Student: I have resistance statistics for three sets of ruthenium lines, and I am supposed to infer how widely the grain lengths are distributed. How can a resistance tell me that?

Lecturer: Start with the data. They are made for the exercise, so what we infer describes a model line. Each set has M = 400 lines of length L and mean grain length D. R is the mean resistance and S its standard deviation from line to line.

Set | L (nm) | D (nm) | R (Ω) | S (Ω)
1 | 500 | 20.0 ± 0.5 | 340.2 | 12.6
2 | 500 | 40.0 ± 1.0 | 286.1 | 9.4
3 | 5000 | as in set 1 | 3404 | 62

Sets 1 and 3 share one grain structure, and ± denotes a standard error.

Student: I still need a model that connects grains to ohms.

Lecturer: Let every boundary span the cross-section and add the same series resistance r. A line with N boundaries has resistance R₀ + rN, where R₀ is proportional to L and independent of grain size. Grain lengths are independent draws from one probability density with mean D, standard deviation cD and a finite third moment. The ends of a line are placed without regard to the grains, so the mean count is n = L/D. Then R = R₀ + rn, and the boundary share of the resistance is f = rn/R.

Student: But a random count scatters by √n, and then c never enters.

Lecturer: That holds for a Poisson count, so let us calculate ours. Given one boundary, let h(y) be the mean number of later boundaries per unit length at distance y. The j-th of them lies at the sum of j grain lengths. If φ(p) is the Laplace transform of the grain-length density, h therefore has the transform φ + φ² + … = φ/(1 − φ). Counting pairs of boundaries inside the line, with ⟨ ⟩ for an average, gives

⟨N(N − 1)⟩ = (2/D) ∫₀ᴸ (L − y) h(y) dy,

whose transform with respect to L is 2φ/[Dp²(1 − φ)].

Write the second and third moments of the grain length as aD² and bD³, so that a = 1 + c². For small u = pD we have φ = 1 − u + au²/2 − bu³/6 + …, and

φ/(1 − φ) = 1/u + (a/2 − 1) + (a²/4 − b/6)u + …

For a density with a finite third moment, renewal theory allows inversion term by term, with a remainder that vanishes as L/D grows. The result is ⟨N(N − 1)⟩ = n² + (a − 2)n + K, where K = a²/2 − b/3. Add n and subtract n²:

Var N = c²n + K.  (1)

Exponential grain lengths have a = 2 and b = 6, hence c = 1 and K = 0, which is your √n. For L ≫ D, with c²n ≫ |K|, the resistance has standard deviation rc√n. Dividing by R gives the relative scatter caused by the boundaries,

x = f c √(D/L).  (2)

Student: That contains the product fc. Strong boundaries between regular grains would look like weak boundaries between irregular ones.

Lecturer: So the means must supply f. Assume that sets 1 and 2 have the same r and R₀. Their mean counts are n₁ = 25 and n₂ = 12.5, which gives r = (R₁ − R₂)/(n₁ − n₂) = 4.33 Ω and R₀ = 232 Ω. The boundary share in set 1 is

f = (1 − R₂/R₁)/(1 − D₁/D₂) = 0.318.  (3)

Student: Suppose the lines also differ in cross-section. You would book that as grain statistics.

Lecturer: Set 3 separates the two. Multiply each line's resistance by a random factor of mean 1 and standard deviation w, independent of N, with the same w in all sets. Mean squares of independent factors multiply, so the total relative scatter s = S/R obeys 1 + s² = (1 + w²)(1 + x²). Dropping w²x², which is the fraction w² of the boundary term, leaves

s² = w² + f²c²D/L.

Sets 1 and 3 have the same f, because R₀ and n are both proportional to L. With k = L₃/L₁, subtraction gives

x₁² = k(s₁² − s₃²)/(k − 1),  w² = s₁² − x₁².  (4)

From s₁ = 3.70% and s₃ = 1.82% we get x₁ = 3.40% and w = 1.47%. The dropped fraction w² is thus 2.2 × 10⁻⁴. Now invert (2):

c = (x₁/f) √(L₁/D₁) = 0.534.  (5)

Booking all of s₁ to the boundaries would have given 0.582.

The total scatter s levels off toward w = 1.47% in long lines, while the boundary part x keeps falling as 1/√L; the plot shows both against L for D = 20.0 nm and f = 0.318. The two are fitted to sets 1 and 3, and the boundaries dominate in the first, the cross-section in the second. Your Poisson count, c = 1, with the same f and w would give s = 6.53% for set 1, far above its 3.70%.

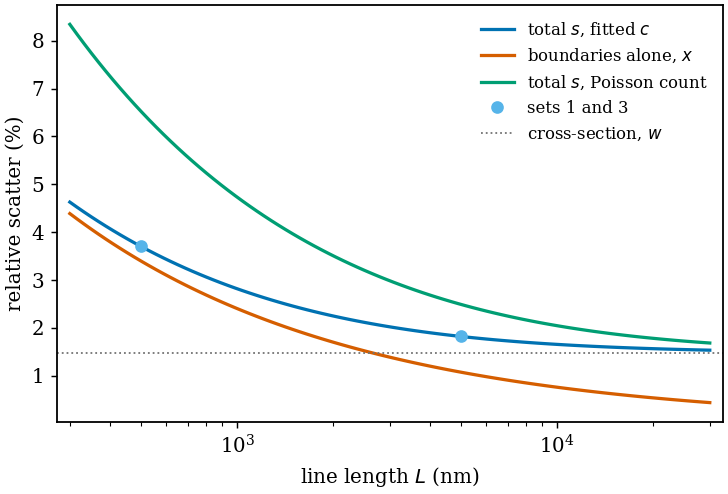

Student: And how does c give the width of a lognormal distribution?

Lecturer: If the logarithm of the grain length ℓ, in a fixed unit, is normal with mean μ and standard deviation σ, then ⟨ℓʲ⟩ = exp(jμ + j²σ²/2). Hence a = exp(σ²), b = a³ and

c² = exp(σ²) − 1,  σ = √ln(1 + c²) = 0.501.

The lognormal shape is an added premise: any density with the same D and c gives the same scatter in (2).

Student: You have subtracted nearby resistances and then subtracted variances. Why should I trust the outcome?

Lecturer: Carry the errors through to first order. For this purpose treat the resistances as normally distributed. A sample's mean and standard deviation are then independent, with relative standard errors s/√M and 1/√(2(M − 1)). Take the three sets and the two grain-length measurements as independent too. Define

P = s₁²/(s₁² − s₃²),  Q = R₂/(R₁ − R₂),  T = D₁/(D₂ − D₁).

Logarithmic differentiation of (3), (4) and (5) gives

δln f = Q(δln R₁ − δln R₂) + T(δln D₁ − δln D₂),
δln x₁ = P δln s₁ + (1 − P) δln s₃,
δln c = δln x₁ − δln f − ½ δln D₁.

Student: So I add the errors of x₁, f and D₁ in quadrature?

Lecturer: No, because they share data: D₁ also enters f, and R₁ enters both f and x₁. Substitute δln s = δln S − δln R and collect one coefficient for each independent datum. Its magnitude times the datum's relative error is that datum's contribution to the relative error of c.

Datum | Coefficient | Relative error (%) | Contribution (%)
S₁ | P = 1.32 | 3.5 | 4.7
S₃ | 1 − P = −0.319 | 3.5 | 1.1
R₁ | −P − Q = −6.61 | 0.19 | 1.2
R₂ | Q = 5.29 | 0.16 | 0.87
R₃ | P − 1 = 0.319 | 0.091 | 0.029
D₁ | −T − ½ = −1.50 | 2.5 | 3.8
D₂ | T = 1 | 2.5 | 2.5

These contributions do add in quadrature, to 6.8%. Differentiating σ² = ln(1 + c²) gives δσ = c² δln c/[σ(1 + c²)]. With the four terms of δln f also added in quadrature,

f = 0.318 ± 0.012,  c = 0.534 ± 0.036,  σ = 0.501 ± 0.030.

The nearby resistances have the largest coefficients, as you feared, but the largest contribution comes from S₁.

Student: Then I will measure more lines.

Lecturer: That shrinks the first five contributions. The two grain-length errors remain and set a floor of 4.5% on the relative error of c.

Student: You also discarded K, although a short line in set 1 holds just 25 grains on average.

Lecturer: Restore it from (1), so that x² = f²(c²n + K)/n². Then

s₁² − s₃² = f²(1/n₁ − 1/n₃)[c² + K(1/n₁ + 1/n₃)].

What we took for c² is the square bracket. For lognormal grains K = a²/2 − a³/3 with a = 1 + c², and solving for c gives 0.529, with K = 0.12. The shift of 0.93% is less than a fifth of the standard error.

Student: So far you have fitted everything. Can the model predict something?

Lecturer: S₂ entered none of the fitted values. If set 2 has the same c, then S₂² = w²R₂² + r²c²n₂, which predicts 9.2 Ω. The datum is 9.4 ± 0.3 Ω, so the two agree within its standard error.

Student: Does that confirm that R₀ is the same for both grain sizes?

Lecturer: No. The prediction uses the product rc = x₁R₁/√n₁, which sets 1 and 3 fix by themselves. If R₀ were lower in set 2 by Δ, the true r would be (R₁ − R₂ − Δ)/(n₁ − n₂). The true c would then exceed ours by the factor (R₁ − R₂)/(R₁ − R₂ − Δ), with the predicted S₂ unchanged. An assumed Δ = 5 Ω raises c by 10%, more than its standard error. The scatter measures rc, and splitting that product into boundary resistance and grain-length spread rests on the premise we made about the means.